Maximum efficiency of a passive reciprocal two-port

Conventions. Phasors are peak values with time dependence exp(jωt). Both port currents I₁ and I₂ flow into the two-port, so that

V₁ = z₁₁I₁ + z₂₁I₂
V₂ = z₂₁I₁ + z₂₂I₂.

Reciprocity, z₁₂ = z₂₁, is already used here. Each parameter is split as z = r + jx, for example z₂₁ = r₂₁ + jx₂₁. A star marks the complex conjugate. The two-port is linear, operates at one frequency, and has z₂₁ ≠ 0. It dissipates power for every pair of currents that are not both zero. Port 1 is driven and port 2 carries a passive load Z_L = R_L + jX_L with R_L ≥ 0. The efficiency η is the power delivered to the load divided by the power entering port 1.

Problem 1. What does loss demand of the impedance matrix?

Find the power dissipated inside the two-port, and the conditions on r₁₁, r₂₂ and r₂₁ that make it positive for all nonzero excitations.

Solution. The dissipated power is the sum of the powers entering the ports:

P_d = ½ Re(V₁I₁* + V₂I₂*).

The cross terms are z₂₁I₂I₁* and z₂₁I₁I₂*. The two current products are conjugates of each other, so their sum is the real number 2 Re(I₁*I₂), and the real part of the cross terms is 2r₂₁ Re(I₁*I₂). Hence

2P_d = r₁₁|I₁|² + 2r₂₁ Re(I₁*I₂) + r₂₂|I₂|².

With I₂ = 0 and I₁ ≠ 0, positive dissipation requires r₁₁ > 0. Completing the square then gives

2P_d = r₁₁ |I₁ + (r₂₁/r₁₁)I₂|² + (D/r₁₁)|I₂|², with D = r₁₁r₂₂ − r₂₁².

The choice I₁ = −(r₂₁/r₁₁)I₂ removes the first term, so D > 0 is also required. Conversely, r₁₁ > 0 and D > 0 make the expression positive for all nonzero excitations. They also imply r₂₂ > 0, because r₁₁r₂₂ > r₂₁² ≥ 0.

The reactances x₁₁, x₂₂ and x₂₁ do not appear in these conditions.

Problem 2. What is the efficiency for a given load?

Express η through the impedance parameters and the load.

Solution. The load imposes V₂ = −Z_L I₂. The second port equation becomes

I₂ = −z₂₁I₁/(z₂₂ + Z_L).

The denominator cannot vanish, since its real part r₂₂ + R_L is positive. Inserting I₂ into the first port equation gives the input impedance

Z_in = z₁₁ − z₂₁²/(z₂₂ + Z_L).

The load power is ½R_L|I₂|² and the input power is ½|I₁|² Re Z_in, so

η = |z₂₁|² R_L / (|z₂₂ + Z_L|² Re Z_in).

Now write z₂₂ + Z_L = a + jb, with a = r₂₂ + R_L and b = x₂₂ + X_L. The product in the denominator is

N = r₁₁(a² + b²) − Re[z₂₁²(a − jb)].

Since z₂₁² = r₂₁² − x₂₁² + 2jr₂₁x₂₁, this becomes

N = r₁₁(a² + b²) − a(r₂₁² − x₂₁²) − 2r₂₁x₂₁b,

η = |z₂₁|² R_L / N.

The input power equals the load power plus the positive dissipation of Problem 1. Therefore N > 0 for every passive load.

Problem 3. Which load reactance is best?

Hold R_L > 0 fixed and maximise η over X_L.

Solution. The numerator of η does not contain b, so N must be made as small as possible. As a function of b, N is a parabola with positive leading coefficient r₁₁. Its minimum lies at b = r₂₁x₂₁/r₁₁, which means

X_L = −x₂₂ + r₂₁x₂₁/r₁₁.

This value does not depend on R_L. The result is therefore the best reactance for every positive load resistance. At the minimum,

N = r₁₁a² − a(r₂₁² − x₂₁²) − r₂₁²x₂₁²/r₁₁
  = (r₁₁a − r₂₁²)(r₁₁a + x₂₁²)/r₁₁.

Multiplying out the two brackets confirms the factorisation. Insert a = r₂₂ + R_L:

r₁₁a − r₂₁² = r₁₁R_L + D
r₁₁a + x₂₁² = r₁₁R_L + D + |z₂₁|².

The second line uses r₁₁r₂₂ = D + r₂₁² and |z₂₁|² = r₂₁² + x₂₁². With the load reactance at its best value,

η = |z₂₁|² r₁₁R_L / [(r₁₁R_L + D)(r₁₁R_L + D + |z₂₁|²)].

Problem 4. Which load resistance is best, and what is the maximum?

Maximise the last expression over R_L.

Solution. Define two dimensionless quantities:

χ² = |z₂₁|²/D = |z₂₁|²/(r₁₁r₂₂ − r₂₁²)
t = r₁₁R_L/D.

Division of numerator and denominator by D² gives

η = χ²t / [(1 + t)(1 + t + χ²)].

For t > 0, divide numerator and denominator by t:

η = χ² / [t + (1 + χ²)/t + 2 + χ²].

Let s = √(1 + χ²). The inequality between arithmetic and geometric means gives t + s²/t ≥ 2s, with equality at t = s. The smallest denominator is therefore 2s + 1 + s² = (1 + s)², and

η_max = χ²/(1 + √(1 + χ²))².

The load that reaches it has

R_L = sD/r₁₁
X_L = −x₂₂ + r₂₁x₂₁/r₁₁.

The case R_L = 0 gives η = 0, so it cannot compete. Problems 3 and 4 together cover all passive loads, and the maximum is global.

Because χ² = s² − 1 = (s − 1)(s + 1), the same result reads

η_max = (s − 1)/(s + 1) = 1 − 2/(s + 1).

It rises with s, and hence with χ². Interchanging the ports leaves χ² unchanged, so the maximum efficiency is the same in both directions.

Problem 5. How is the maximum related to the stability factor?

The stability factor in impedance parameters is

K = [2r₁₁r₂₂ − Re(z₁₂z₂₁)]/|z₁₂z₂₁|.

Express η_max through K.

Solution. For the reciprocal two-port, Re(z₂₁²) = r₂₁² − x₂₁² = 2r₂₁² − |z₂₁|². Thus

K = [2(r₁₁r₂₂ − r₂₁²) + |z₂₁|²]/|z₂₁|² = 1 + 2/χ².

Since χ² is positive and finite, K > 1. Next,

K² − 1 = (K − 1)(K + 1) = (2/χ²)(2 + 2/χ²) = 4s²/χ⁴.

The positive root is 2s/χ². With K = (χ² + 2)/χ² = (s² + 1)/χ²,

K − √(K² − 1) = (s² + 1 − 2s)/χ² = (s − 1)²/[(s − 1)(s + 1)] = η_max.

The maximum efficiency is therefore K − √(K² − 1).

Problem 6. Which source delivers its available power into the optimum?

A source has open-circuit voltage V_S and series impedance Z_S = R_S + jX_S, with R_S > 0. Its available power is |V_S|²/(8R_S). Find the source impedance for which the load receives the largest fraction of this power.

Solution. Let Z_in = R_in + jX_in. The source current is V_S/(Z_S + Z_in), so the fraction of available power that enters port 1 is

4R_S R_in / [(R_S + R_in)² + (X_S + X_in)²].

This fraction is at most 1, and it equals 1 when Z_S = Z_in*. The load receives this fraction multiplied by η. The product cannot exceed η_max, and it reaches η_max when the load is that of Problem 4 and the source is conjugately matched.

It remains to find Z_in. The optimum load gives

z₂₂ + Z_L = [D(1 + s) + r₂₁z₂₁]/r₁₁.

The input impedance is then

Z_in = z₁₁ − r₁₁z₂₁²/[D(1 + s) + r₂₁z₂₁].

To simplify the fraction, consider the product

[D(1 − s) + r₂₁z₂₁][D(1 + s) + r₂₁z₂₁] = D²(1 − s²) + 2Dr₂₁z₂₁ + r₂₁²z₂₁².

Here D(1 − s²) = −|z₂₁|² = −z₂₁z₂₁*, and 2r₂₁ = z₂₁ + z₂₁*. The first two terms add up to Dz₂₁². The product is therefore (D + r₂₁²)z₂₁² = r₁₁r₂₂z₂₁², and

Z_in = z₁₁ − [D(1 − s) + r₂₁z₂₁]/r₂₂.

Separating real and imaginary parts gives

R_in = sD/r₂₂
X_in = x₁₁ − r₂₁x₂₁/r₂₂.

The matching source has R_S = R_in and X_S = −X_in.

Problem 7. How efficient is an inductive link between stacked dies?

Two coils on stacked dies form a link at 1 GHz. The model contains series resistances, inductances and a mutual impedance, and no capacitance within the two-port. Its assumed parameters are:

Coil 1: L₁ = 5 nH, r₁₁ = 4 Ω
Coil 2: L₂ = 3 nH, r₂₂ = 3 Ω
Coupling coefficient: k = 0.3
Mutual resistance, representing loss in the shared substrate: r₂₁ = 0.5 Ω

Find the maximum efficiency, the load and source that realise it, and the input power needed to deliver 10 mW to the load.

Solution. The reactances are x₁₁ = ωL₁, x₂₂ = ωL₂ and x₂₁ = ωk√(L₁L₂), the last with positive winding sense. Their values are 31.4 Ω, 18.8 Ω and 7.30 Ω. Then

D = 11.8 Ω²
χ² = 4.56
s = 2.36
K = 1.44.

D is positive, so the conditions of Problem 1 hold. The maximum efficiency is

η_max = (s − 1)/(s + 1) = 0.404.

The optimum load has R_L = 6.92 Ω and X_L = −17.9 Ω. The negative reactance is realised by a lossless series capacitor C_L = 1/(ω|X_L|) = 8.87 pF.

The input impedance has R_in = 9.23 Ω and X_in = 30.2 Ω. A source of resistance R_in, in series with a lossless capacitor 1/(ωX_in) = 5.27 pF, is conjugately matched.

Delivering 10 mW requires an input power of 24.7 mW. The difference, 14.7 mW, is dissipated in the link.

The role of the mutual resistance follows from χ² = (r₂₁² + x₂₁²)/(r₁₁r₂₂ − r₂₁²). At fixed r₁₁, r₂₂ and x₂₁, this ratio rises with r₂₁². Setting r₂₁ = 0 gives χ² = k²Q₁Q₂, where Q₁ = ωL₁/r₁₁ and Q₂ = ωL₂/r₂₂. The maximum efficiency would then be 0.400, which is lower than with the mutual resistance present.

Problem 8. What does a direct resistive load cost, and what coupling meets a target?

First, replace the optimum load of the same link by a resistor of 50 Ω connected directly to coil 2. Then find the coupling coefficient that gives a maximum efficiency of 0.5, with all other link parameters held fixed.

Solution. For the resistor, a = r₂₂ + R_L and b = ωL₂ in the expression for N in Problem 2. The efficiency is

η = |z₂₁|²R_L/N = 0.175.

For the same load power, the input power is η_max/η = 2.32 times that of the optimum load.

For the target, invert η_max = (s − 1)/(s + 1):

s = (1 + η_max)/(1 − η_max)
χ² = s² − 1 = 4η_max/(1 − η_max)².

The target needs χ² = 8. Since |z₂₁|² = χ²D, the mutual reactance must be

x₂₁ = √(χ²D − r₂₁²) = 9.68 Ω.

Division by ω√(L₁L₂) gives the required coupling coefficient k = 0.398. It lies below 1, so the magnetic energy of the two coils remains positive for all nonzero currents. In this model, the target is reached by raising k from 0.3 to 0.398 and setting the load to the values of Problem 4 for the new χ² and x₂₁.

The plot below shows the efficiency against the coupling coefficient for the optimum load, readjusted at each k, and for the resistor of 50 Ω connected directly to coil 2, with the frequency held at 1 GHz and the coil inductances and all resistances r₁₁, r₂₂ and r₂₁ at their values from Problem 7. The optimum-load curve crosses the target at k = 0.398, where the direct resistor still falls short of it.

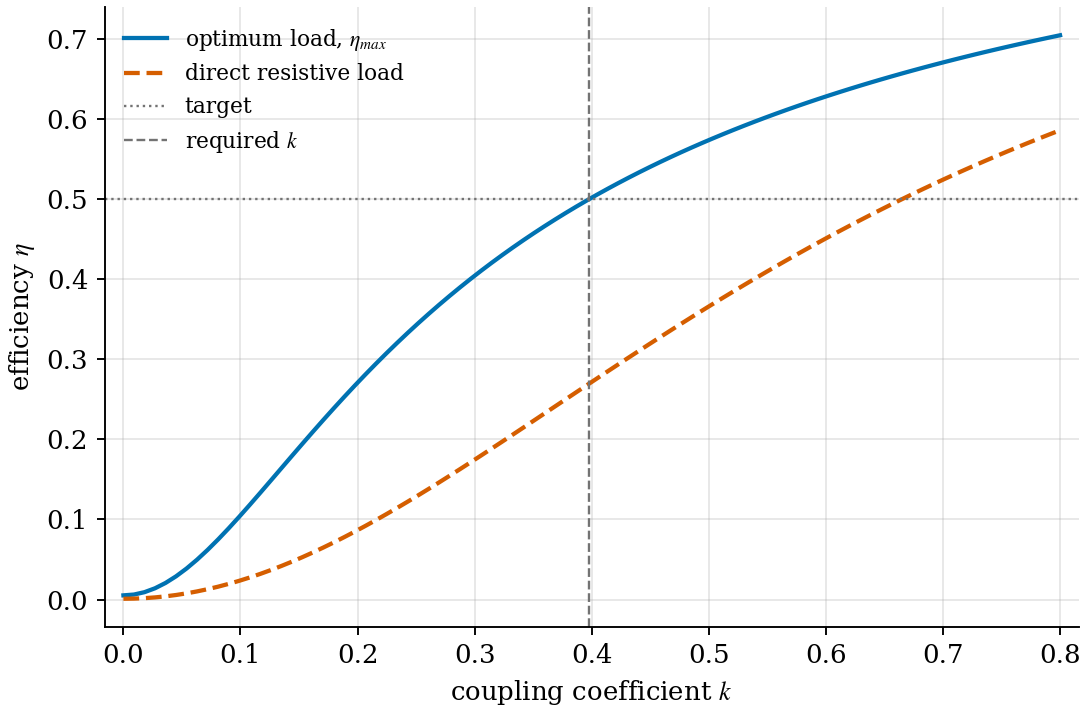

